Constriction length above a periodic array of plated lines

1. Premises and conventions

Parallel metal lines of width w repeat with pitch p, where 0 < w < p. Their upper faces are flush with the surrounding insulating resist. The lines are long and the array is wide, so nothing varies along the lines and every period is alike. The coordinate x runs across the lines, with x = 0 at the centre of one of them, and y is the height above the common face.

The superficial current density j is the current divided by the whole area, metal plus resist. The mean current density on the metal is therefore j p/w. Current towards the lines counts as positive.

Two transport problems are treated.

(a) Ohmic conduction. The electrolyte has a uniform conductivity κ. The solution next to the lines is at one potential, and a plane at height H is at another.

(b) Diffusion at the limiting current. The transport is steady, through a stagnant layer of thickness H = δ with constant diffusivity D. There is no migration and no reaction in the solution. The concentration is zero on the lines and c_b at y = δ.

In both cases the potential or concentration obeys Laplace's equation, is constant on the metal, and has zero normal derivative on the resist. By symmetry no current crosses the planes x = ±p/2, so one cell, −p/2 < x < p/2, is enough.

Over a fully metallised face the transport path would be H. Over the lines it is an effective length L, defined by

j = κ ΔV/L in case (a), j = n F D c_b/L in case (b).

Here ΔV is the potential difference between the plane and the lines, n the number of electrons per discharged ion and F the Faraday constant. The task is to find L − H.

2. A solution of Laplace's equation for the cell

Define

k = π/p, s = sin(πw/(2p)), ζ = sin(k(x + iy))/s.

The sine maps the half-strip |x| < p/2, y > 0 one-to-one onto the upper half-plane, and division by the positive number s keeps it there. The inverse sine then maps ζ to a point

ξ + iη = arcsin ζ, with |ξ| < π/2 and η > 0.

Both steps are analytic, so η is harmonic in x and y. Take the function

Φ(x, y) = η/k,

which has the dimension of a length. Its boundary values follow from ζ.

• On the line, |x| < w/2 and y = 0, ζ is real and lies between −1 and 1. Its inverse sine is real, so Φ = 0.
• On the resist, w/2 < |x| < p/2 and y = 0, ζ is real with |ζ| > 1. There ξ = ±π/2 is constant. By the Cauchy–Riemann equations the normal derivative of η equals, up to sign, the tangential derivative of ξ, so no flux passes.
• On the cell sides, x = ±p/2, ζ = ±cosh(ky)/s is again real with |ζ| > 1. No flux passes here either.

On the line, ∂η/∂y = ∂ξ/∂x, which gives the local flux density

∂Φ/∂y = cos(kx)/√(s² − sin²(kx)).

Across the line ξ rises from −π/2 to π/2. The integral of ∂Φ/∂y over the line is thus π/k = p. Divided by the pitch, the superficial gradient of Φ is 1.

3. Bounds on Φ at a given height

Write ζ = X + iY. Expanding the sine gives

X = A sin(kx), Y = B cos(kx), with A = cosh(ky)/s and B = sinh(ky)/s.

Since also ζ = sin(ξ + iη), X = sin ξ cosh η and Y = cos ξ sinh η. Eliminating ξ and writing C = cosh η,

X²/C² + Y²/(C² − 1) = 1.

The left side falls as C grows. Moreover A² − B² = 1/s² ≥ 1.

Upper bound: insert C = A. The left side becomes sin²(kx) + B² cos²(kx)/(A² − 1). Because B² ≤ A² − 1, this is at most 1, so the true C is at most A.

Lower bound: insert C² = 1 + B². The left side becomes A² sin²(kx)/(1 + B²) + cos²(kx). Because A² ≥ 1 + B², this is at least 1, so the true C² is at least 1 + B².

At height y = H, therefore, L₋ ≤ Φ ≤ L₊ for every x, with

L₋ = (p/π) arsinh[sinh(πH/p)/s],
L₊ = (p/π) arcosh[cosh(πH/p)/s].

The lower value is reached above the line centre and the upper one above the middle of the resist.

4. From the bounds to the effective length

Let g be the solution of the actual problem scaled to run from 0 on the line to 1 on the plane y = H. Since the superficial gradient of g is 1/L, the flux of g into one line is p/L.

Compare g with Φ/L₊. The difference g − Φ/L₊ is harmonic, zero on the line, non-negative at y = H, and without flux through the other boundaries. By the maximum principle, with Hopf's lemma on the no-flux boundaries, it is nowhere negative. As it vanishes on the line, its derivative with respect to y is non-negative there. The flux of g is thus at least that of Φ/L₊, which is p/L₊. The same argument applied to Φ/L₋ − g shows that the flux of g is at most p/L₋. Hence

L₋ ≤ L ≤ L₊.

Now write K = πH/p and use the logarithmic forms of the inverse functions:

exp(πL₋/p) = [sinh K + √(sinh²K + s²)]/s,
exp(πL₊/p) = [cosh K + √(cosh²K − s²)]/s.

Since s² ≤ 1, the first root is at most cosh K and the second is at least sinh K. With sinh K + cosh K = exp K,

exp(πL₋/p) ≤ exp(K)/s ≤ exp(πL₊/p).

Taking logarithms,

L₋ ≤ H + ℓ ≤ L₊, with ℓ = (p/π) ln[1/sin(πw/(2p))].

Both L and H + ℓ lie between the same bounds, so they differ by at most L₊ − L₋. As H/p grows without limit, exp(−K) times either bracketed sum tends to 1. Both bounds then approach H + ℓ, and L − H tends to ℓ. This is the constriction length, referred to the superficial current density.

5. Two checks on the length

When w approaches p, the sine approaches 1 and ℓ vanishes, as it must for a fully metallised face. When w/p approaches 0, the sine approaches its argument and ℓ approaches (p/π) ln[2p/(πw)].

A second route to ℓ uses the average of Φ over x in one cell. Integrating Laplace's equation across the cell, with no flux through its sides, shows that this average is linear in y. Its slope is 1, and far above the face it approaches y + ℓ. It therefore equals y + ℓ at every height, and at y = 0 it equals ℓ. On the resist Φ = (p/π) arcosh[sin(k|x|)/s], and on the line Φ = 0, so

ℓ = (2/π) ∫ arcosh(sin θ/s) dθ, from θ = πw/(2p) to π/2, multiplied by p/π.

Numerical integration for the geometry below gives 13.238 µm, and the logarithm gives 13.238 µm.

6. Use in plating

With L replaced by H + ℓ, the two transport problems give

(a) ΔV = j H/κ + j ℓ/κ,
(b) j_lim = n F D c_b/(δ + ℓ).

The extra ohmic drop is jℓ/κ. In diffusion, the resistance c_b/(j_lim/(nF)) is δ/D + ℓ/D, so the extra part is ℓ/D. If the current density is specified on the metal as j_m, then j = j_m w/p must be inserted first.

7. Illustration: gold microwave lines

Gold lines of width 20 µm stand at a pitch of 60 µm, at the moment when the deposit is flush with the resist. The model bath holds 50 mol/m³ of dischargeable gold ions. Assumed parameters are a diffusivity of 10⁻⁹ m²/s, a stagnant layer of 100 µm and n = 1.

Constriction length: s = 0.500, so ℓ = 13.2 µm.

Finite layer: L₊ − L₋ = 0.81 nm. This bounds the error made by using δ + ℓ for L.

Fully metallised face: n F D c_b/δ = 4.82 mA/cm².

Line array, superficial: j_lim = 4.26 mA/cm².

Line array, mean on the gold: j_lim p/w = 12.8 mA/cm².

In this model the lines cover 33.3 % of the area but collect 88.3 % of the limiting current of a fully metallised face. The line-array value of j_lim is the fully metallised value times δ/(δ + ℓ).

The limiting current of the line array relative to that of a fully metallised face, δ/(δ + ℓ), is plotted against the covered fraction w/p for half, one and two times the pitch of the gold lines, with δ fixed at 100 µm. At every pitch shown, the lines collect a larger share of the current than their share of the area until the face is fully covered. At equal coverage, the finer array collects more.

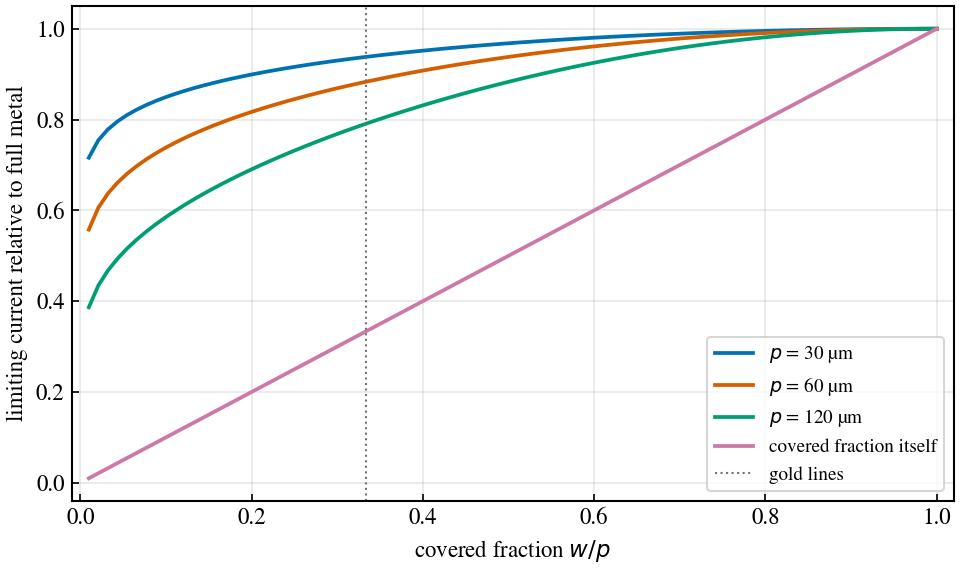

